**1. The model and its premises**

Heights 1, 2, …, r−1 sit on the sites of a square lattice, with r ≥ 4 an integer. Neighbouring heights differ by 1. Define

[u] = Σ_{n≥0} (−1)^n p^{n(n+1)/2} sin((2n+1)πu/r).

This is a Jacobi theta function without its constant prefactor. It obeys [−u] = −[u], [r−u] = [u] and [u+2r] = [u].

A face has left corner l, right corner n, bottom corner m and top corner m′. Its weights are those of Andrews, Baxter and Forrester:

- l ≠ n (then m = m′): [1−u]/[1]
- l = n, m = m′ = l±1: [l±u]/[l]
- l = n, m ≠ m′: [u] √([l−1][l+1]) / ([1][l])

The premises are these.

P1. The weights satisfy the star-triangle relation. Regime III is 0 < p < 1, 0 < u < 1, and regime IV is −1 < p < 0, 0 < u < 1. Write |p| = e^{−ε}. The weights are analytic in p at the critical value p = 0, so p plays the part of the temperature deviation.

P2. In regime III the distant heights alternate between b and b+1, with 1 ≤ b ≤ r−2.

P3 (Baxter's corner-transfer-matrix theorem). Let A(u) be the matrix of a quadrant whose innermost face has the centre height a as its left corner. For a large lattice its eigenvalues in the block of given a are λ(u)x^{uN}. Here λ(u) is common to all blocks, N does not depend on x or u, the eigenvectors do not depend on u, and x = exp(−4π²/(rε)).

P4. The partition function per face, κ(u), obeys the inversion and crossing relations used in section 6. ln κ is analytic in a strip containing 0 ≤ Re u ≤ 1. Apart from a quadratic in u, it has there the imaginary period of the weights.

The exponents are defined by (ln κ)_singular ∝ |p|^{2−α} and (order parameter k) ∝ p^{β_k}.

**2. From the lattice to one-dimensional paths**

Let E(z,Q) = Π_{n≥1} (1−zQ^{n−1})(1−Q^n/z)(1−Q^n). For p > 0, Jacobi's imaginary transformation and triple product give, with C and C′ independent of u,

[u] = C x^{2φ(u)} E(x^u, x^r) = C′ Σ_n (−1)^n x^{(u+r(n−1/2))²/(2r)}, φ(u) = u(u−r)/(4r).

*Pause and predict: if x → 0 while w = x^u stays fixed, which face weights survive?*

Inserting the product form, the weight with m ≠ m′ is x^{1/2} times a factor that stays finite after division by x^{u²/(2r)}, so it drops out. The others become x^{u²/(2r)} times

- w^{1/2−1/r} for l ≠ n,
- w^{±(l/r−1/2)} for l = n, m = l±1.

Both cases are contained in one expression:

w^{−1/(2r)} · w^{|l−n|/4} · w^{2φ(m)−φ(l)−φ(n)}.

Number the heights outward from the centre as σ₁ = a, σ₂, σ₃, …. The quadrant contains j faces whose left, middle and right heights are σ_j, σ_{j+1}, σ_{j+2}. In the product over faces, φ(σ_k) has total coefficient 2(k−1) − k − (k−2) = 0 for inner k ≥ 2, and −1 for k = 1. The terms at the outer edge are fixed by b. Hence, up to a constant,

N = −φ(a) + Σ_j j|σ_{j+2}−σ_j|/4.

By P3 these values hold throughout regime III.

The neighbouring quadrant has its faces turned by 90°. The weights show that a turned face equals √([m][m′]/([l][n])) times a standard face with u replaced by 1−u. In the quadrant these square roots cancel at every site except the centre, which keeps √[a], and the outer boundary, which is fixed. Two of the four quadrants are turned, so

P_a ∝ [a] Tr_a A(u)A(1−u)A(u)A(1−u) ∝ [a] x^{−2φ(a)} X(a),

X(a) = Σ_paths q^{Σ_j j|σ_{j+2}−σ_j|/4}, q = x².

**3. Summing the paths**

Stop the path at σ_{m+1} = b, σ_{m+2} = c and call the sum X_m(b,c). Removing the last step gives

X_m(b,b+1) = X_{m−1}(b+1,b) + q^{m/2} X_{m−1}(b−1,b),
X_m(b,b−1) = q^{m/2} X_{m−1}(b+1,b) + X_{m−1}(b−1,b),

with X_0(b,c) = δ_{ab}. The walls require X_m(0,1) = X_m(r,r−1) = 0.

Ignore the walls first. Put d = b−a and let G(m,i) be the Gaussian binomial coefficient. Then

U_m^±(d) = q^{d(d±1)/4} G(m,(m−d)/2) for c = b±1

solves both lines. With i = (m−d)/2 they reduce to the two Pascal rules G(m,i) = G(m−1,i−1) + q^i G(m−1,i) and G(m,i) = q^{m−i}G(m−1,i−1) + G(m−1,i).

*Pause and predict: how can the two walls be imposed without spoiling the linear recurrence?*

Use images of the starting height:

X_m = Σ_{j∈Z} { q^{A_j} U_m(b−a−2rj) − q^{B_j} U_m(b+a+2rj) }.

Cancellation at b = 0 requires B_j = A_j − (a+2rj)/2. Cancellation at b = r requires A_j = B_{j−1} + (r−a−2rj)/2. With A_0 = 0 these give

A_j = −j(rj+a−r/2), B_j = −(j+1/2)(rj+a).

At m = 0 the term j = 0 alone contributes, and it gives δ_{ab}. Initial values, recurrence and walls are all satisfied.

As m → ∞ with m+b−a even, each Gaussian coefficient tends to 1/(q)_∞, where (q)_∞ = Π_{n≥1}(1−q^n). Collecting exponents for c = b+1,

X(a) = q^{(b−a)(b−a+1)/4}/(q)_∞ · Σ_j { q^{r(r−1)j² − j(rb−(r−1)a)} − q^{((r−1)j+b)(rj+a)} }.

**4. The characters and the height probabilities**

Let M = r(r−1). Completing the squares gives X(a) = const · q^{φ(a)} K(a)/(q)_∞, where the constant does not depend on a and

K(a) = Σ_j { q^{M(j−δ₋)²} − q^{M(j+δ₊)²} }, δ_∓ = (rb∓(r−1)a)/(2M).

The Rocha-Caridi formula identifies q^{−1/24}K(a)/(q)_∞ as the Virasoro character χ_{b,a}(q) with

c = 1 − 6/(r(r−1)), h_{b,a} = ((rb−(r−1)a)²−1)/(4r(r−1)).

Since q = x², the factor q^{φ(a)} cancels x^{−2φ(a)}. The result is

P_a = [a] χ_{b,a}(x²) / Σ_{a′} [a′] χ_{b,a′}(x²) = [a]K(a)/D.

A local height probability is thus a character times [a], normalised. The sum runs over heights of one parity, because each sublattice carries one parity.

*Pause and predict: could D differ between the two sublattices?*

Set g(a) = q^{(rb−(r−1)a)²/(4M)}. Then K(a) is the sum of g over all integers congruent to a modulo 2r, minus the sum over those congruent to −a. Because [a] is odd and has period 2r, D = Σ [a]g(a) over all integers a of the chosen parity. Inserting the series for [a], each term carries x to the power

(a−b+n−1/2)²/2 + ((r−1)(n−1/2)+b)²/(2(r−1)).

At fixed n, let s = a−b+n. The map s → 1−s exchanges even and odd s and preserves the first square. Both parities therefore give the same D.

**5. The order-parameter exponents**

The critical point p → 0 corresponds to q → 1, where the series for K converges slowly. Poisson summation turns it around. The difference of the two cosines it produces is a product of sines:

K(a) = 4√(π/(M|ln q|)) Σ_{k≥1} sin(πkb/(r−1)) sin(πka/r) p^{k²/(8(r−1))}.

The power of p follows from |ln q| = 8π²/(rε), since exp(−π²k²/(M|ln q|)) = exp(−εk²/(8(r−1))).

*Pause and predict: which function of the height isolates one value of k?*

Take f_k(a) = sin((k+1)πa/r)/[a], which is analytic in p near 0, and average it over both sublattices:

⟨f_k⟩ = (1/(2D)) Σ_{a=1}^{r−1} sin((k+1)πa/r) K(a).

Orthogonality of the sines keeps the frequencies ±(k+1)+2rn. The smallest positive one is k+1. At p = 0 the function f_0 equals 1, so ⟨f_0⟩ → 1. Dividing by it removes D:

⟨f_k⟩/⟨f_0⟩ → [sin(π(k+1)b/(r−1)) / sin(πb/(r−1))] · p^{((k+1)²−1)/(8(r−1))}.

Therefore

**β_k = ((k+1)²−1)/(8(r−1)), k = 1, …, r−3,**

in every phase b for which b(k+1) is not a multiple of r−1.

**6. The free-energy exponent**

Let F(u) be the matrix of face weights from m to m′. The theta addition formula gives F(u)F(−u) = [1−u][1+u]/[1]² times the identity. The relations in P4 are

κ(u)κ(−u) = [1−u][1+u]/[1]², κ(u) = κ(1−u).

For p > 0, insert the product form of [u] and expand ln E in powers of x^u. Matching each power in the strip gives

ln κ = −(u(1−u)/(2r)) ln x + Σ_{m≥1} (x^m+x^{(r−1)m})(1−x^{mu})(1−x^{m(1−u)}) / (m(1−x^{rm})(1+x^m)).

With η = −ln x, the summand is the even function

g(m) = 2 cosh((r−2)mη/2) sinh(umη/2) sinh((1−u)mη/2) / (m sinh(rmη/2) cosh(mη/2)).

The first term of ln κ equals g(0)/2, so ln κ = ½ Σ_{m∈Z} g(m).

*Pause and predict: after Poisson summation, which poles can give a non-integer power of p?*

The zero frequency gives a constant. The zeros of sinh(rmη/2) give integer powers, Σ_n R_n p^n/(1−p^n), with

R_n = −4 cos(2πn/r) sin(πnu/r) sin(πn(1−u)/r) / (n cos(πn/r)).

The first zero of cosh(mη/2), at m = iπ/η, gives the leading term

−4 cot(πr/2) sin(πu) p^{r/2} (p > 0).

Treat r here as a real parameter. As r tends to an even integer, this term and the integer power n = r/2 diverge with opposite signs, and their sum leaves −(4/π) sin(πu) p^{r/2} ln p. For odd r the cotangent vanishes, so regime III has no such term and the other side of p = 0 must be examined.

For p < 0, put y = exp(−2π²/(rε)). The product form becomes [u] ∝ y^{u²/r−u/2} E(y^u, −y^{r/2}), and the same matching gives

ln κ = −(u(1−u)/r) ln y + Σ_{m≥1} (y^m+(−1)^m y^{(r/2−1)m})(1−y^{mu})(1−y^{m(1−u)}) / (m(1−(−1)^m y^{rm/2})(1+y^m)).

Poisson summation over even and odd m separately reproduces the constant and the integer powers with the same R_n. The pole at m = iπ/|ln y| contributes cot(πr/4) + tan(πr/4) = 2/sin(πr/2), which yields

−4 sin(πu) |p|^{r/2} / sin(πr/2) (p < 0).

This is nonzero for odd r. Hence

**2 − α = r/2,**

carried by the logarithmic term for even r and by the regime IV side of the transition for odd r.

**7. Numerical illustration: tricritical hard squares, r = 5**

The heights are 1 to 4. Call a site occupied if its height is 1 or 4, and empty if it is 2 or 3. Heights 1 and 4 cannot be neighbours, so occupied sites exclude their nearest neighbours. One sublattice carries 1 and 3, the other 2 and 4, so the occupations determine the heights.

Take u = 1/2. Let W₀, W₁ and W₂ be the weights of a face with no particle, with one particle, and with two particles on a diagonal. In W₂W₀/W₁² the activity cancels, and both diagonals give

[3/2][5/2][1]/([2][1/2]²) = 5.24 at p = 0.0001.

This exceeds 1, so the diagonal interaction is attractive. The formulas of sections 4 and 6 give c = 7/10 and 2−α = 5/2.

*Pause and predict: in the phase b = 1, which measurable difference should vanish as p^{3/32}?*

In this phase the distant heights alternate between 1 and 2, so the first sublattice is preferentially filled. Let S = P_1 − P_4 be the difference of the two sublattice densities. The symmetry f_1(5−a) = −f_1(a) gives

⟨f_1⟩ = ½(f_1(1)+f_1(2)) S.

At p = 0 the bracket is 2cos(π/5)+2cos(2π/5) = √5. Section 5 supplies sin(π/2)/sin(π/4) = √2, so

S → (2√2/√5) p^{3/32}.

The full S follows the straight line of this limiting law at small p, then bends below it and levels off near 1 as the first sublattice fills. Both are drawn against p on logarithmic axes, for r = 5 in the phase b = 1, with the full S taken from P_a = [a]K(a)/D.

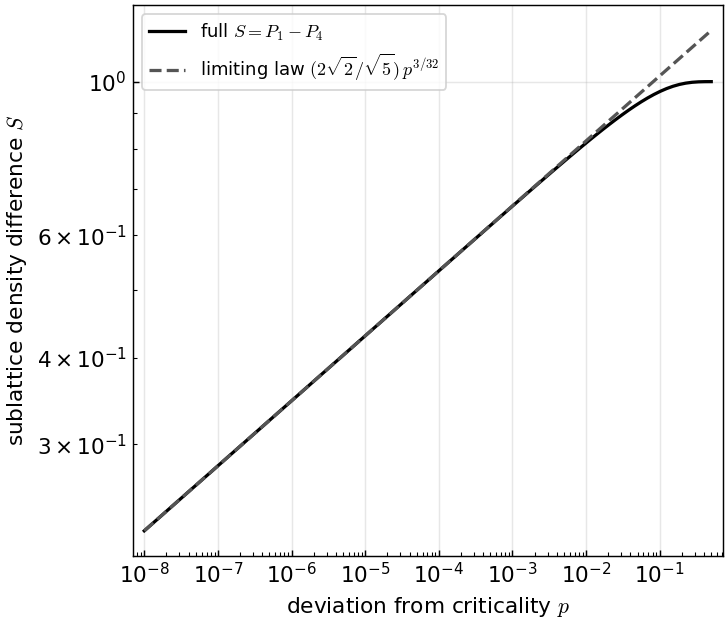

Evaluating P_a = [a]K(a)/D directly from the q-series gives:

- p = 0.0001: P_1 = 0.5877, P_4 = 0.05439, S = 0.5334
- p = 0.00001: P_1 = 0.5165, P_4 = 0.08662, S = 0.4298

The limiting formula gives 0.5334 at the first point. The slope of ln S against ln p between the two points is 0.09372, to be compared with

β_1 = (2²−1)/(8·4) = 3/32 = 0.09375.